A particle moves in the one-dimensional model crystal $V(x)=2m\,\mathrm{sn}^2(x,m)$, with $0<m<1$ and period $L$. In units where a free particle has $E=k^2$, its lower band runs from $E=m$ to $E=1$, and a gap of width $m$ follows. The exact relation between energy and Bloch wave number $k$ is known analytically. Two shortcuts compete with it: a parabola with the exact effective mass at the band bottom, and a cosine with the exact band edges and period.

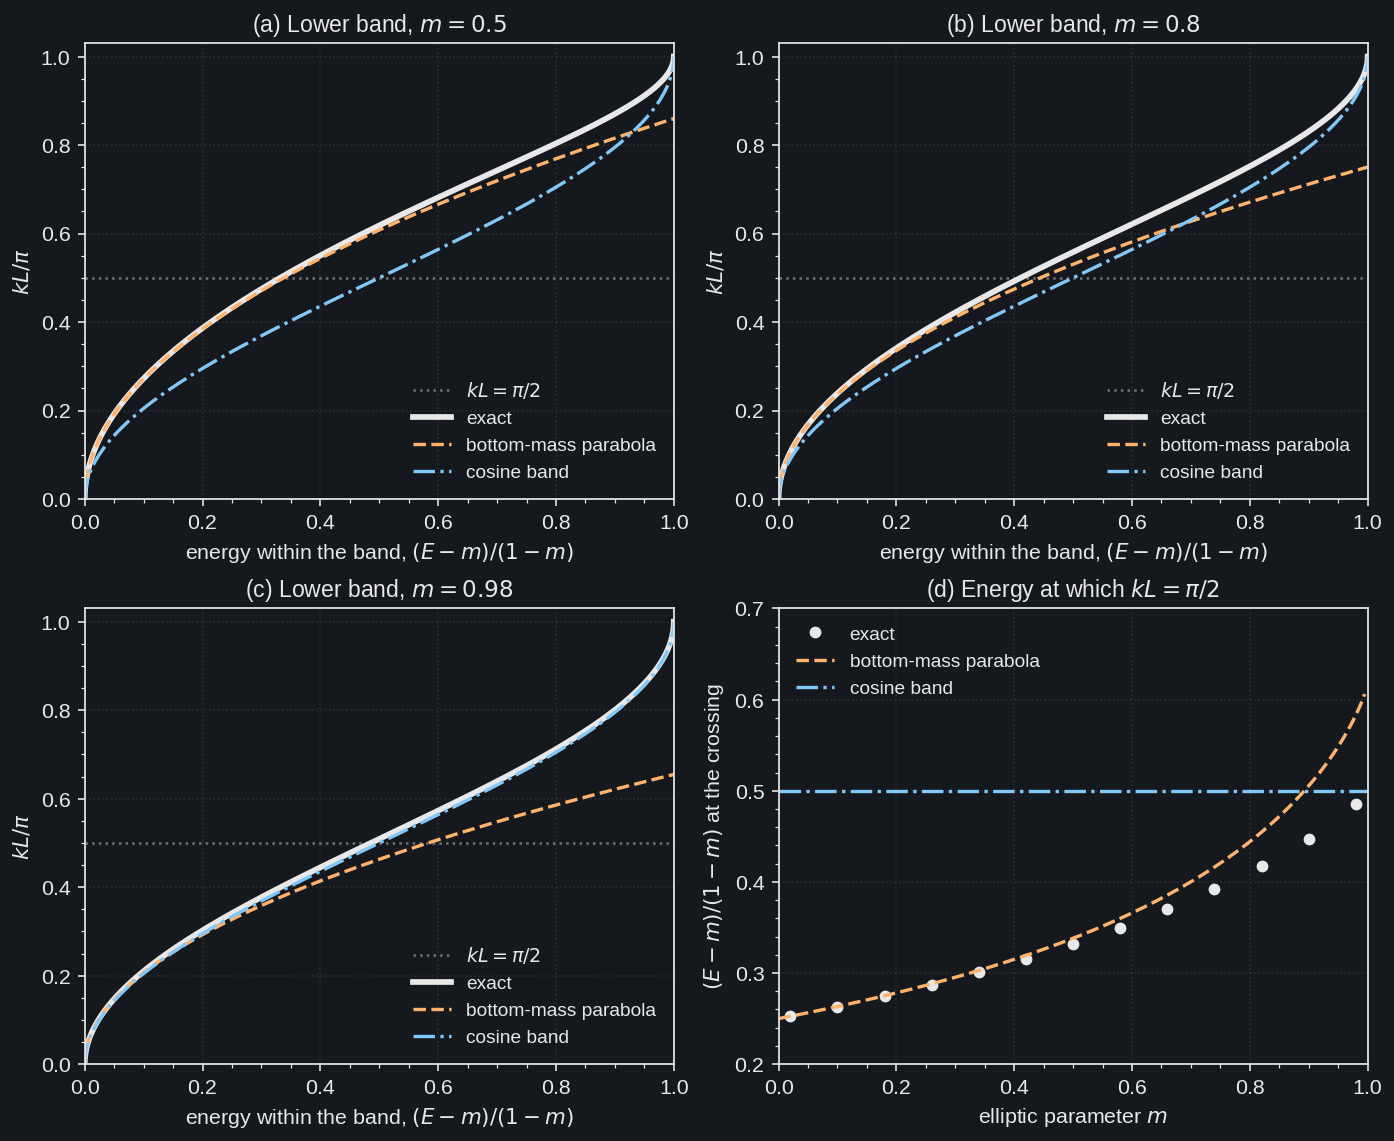

1. **Start at the lower left of (a).** Orange lies on white, while blue runs below them. At a band energy of 0.1, white stands near 0.27 and blue near 0.20. Close to a band bottom $k$ grows as the square root of mass times energy, so the squared ratio compares the masses: the true one is about 1.8 times the cosine's. Fixing a cosine's width and period leaves no freedom to fit its mass. For a few carriers at the bottom of this band, use the parabola.

2. **Go to the right edge of the same panel.** White and blue turn vertical as they reach $kL=\pi$; orange does neither. With energy on the horizontal axis, a vertical tangent means zero group velocity, as the standing wave at the zone boundary requires. The height reached also counts states: a full band holds one per period and spin, and its filled fraction is $kL/\pi$. Follow the orange endpoint through (a), (b) and (c), and the parabola's missing share grows to about a third of the band. The cosine fills the band correctly, but at a band energy of 0.96 in (a) it leaves about 0.13 of the states empty, against 0.08 for white. By the same square-root rule, its holes are over two and a half times too heavy; in (c) they are nearly right. For a few holes, use the cosine in (c) but the exact curve in (a).

3. **Find where orange and blue cross inside (a) and (b).** White lies above both approximations between the band edges, so whichever of them is higher is the closer one. Their crossing is therefore the energy at which to change from parabola to cosine. It moves from about 0.93 in (a) to 0.69 in (b), and in (c) it has slipped into the lower left, where the curves almost merge.

4. **Now hold the filling at one half and vary the crystal, in (d).** Here the exact dots lie below both curves, so the lower curve is the better choice. At $m=0.5$ the gap is already as wide as the band, yet the dot almost touches the parabola. A large gap alone does not spoil a mass fitted at the bottom, even halfway to the zone boundary.

5. **Read the $m$ at which the two curves in (d) cross, and form $m/(1-m)$.** This is the gap divided by the band width, and it comes out at roughly eight. Only beyond that ratio does the cosine win at half filling. A narrow, well-isolated band can still be some way from nearest-neighbour tight binding.

6. **Look at the dots on either side of that crossing.** The parabola's error grows with $m$ and the cosine's shrinks, so the better of the two is at its worst where they tie. There both miss the half-filling energy by 5 to 6% of the band width. The changeover marks equal errors, and a calculation that needs better accuracy should use the exact relation there.

7. **Turn the distance from dot to blue line into hopping.** Write the band energy, scaled from 0 to 1, as $u=a_0+\sum_n a_n\cos(nkL)$, where $a_n$ measures hopping over $n$ periods. At $kL=\pi/2$ every odd term vanishes, and comparison with the mean of the two band edges gives
$$\tfrac12-u(\pi/2)=2(a_2+a_6+\dots).$$
The dot at $m=0.9$ lies about 0.05 below the line, so this sum is about 0.025. The odd coefficients must add up to $-\tfrac12$ to span the band. In magnitude, the even harmonics that shift the midpoint thus amount to about 5% of the odd ones. Repeat the reading for the last dot: the correction has dropped to between one and two per cent, which is why blue nearly covers white in (c).

The choice thus depends on filling as well as on $m$: the parabola below the orange–blue crossing, which at $m=0.5$ means all but the top 7% of the energy range; the cosine above it, and so over most of the band for strongly isolated wells; and the exact curve where neither is close enough.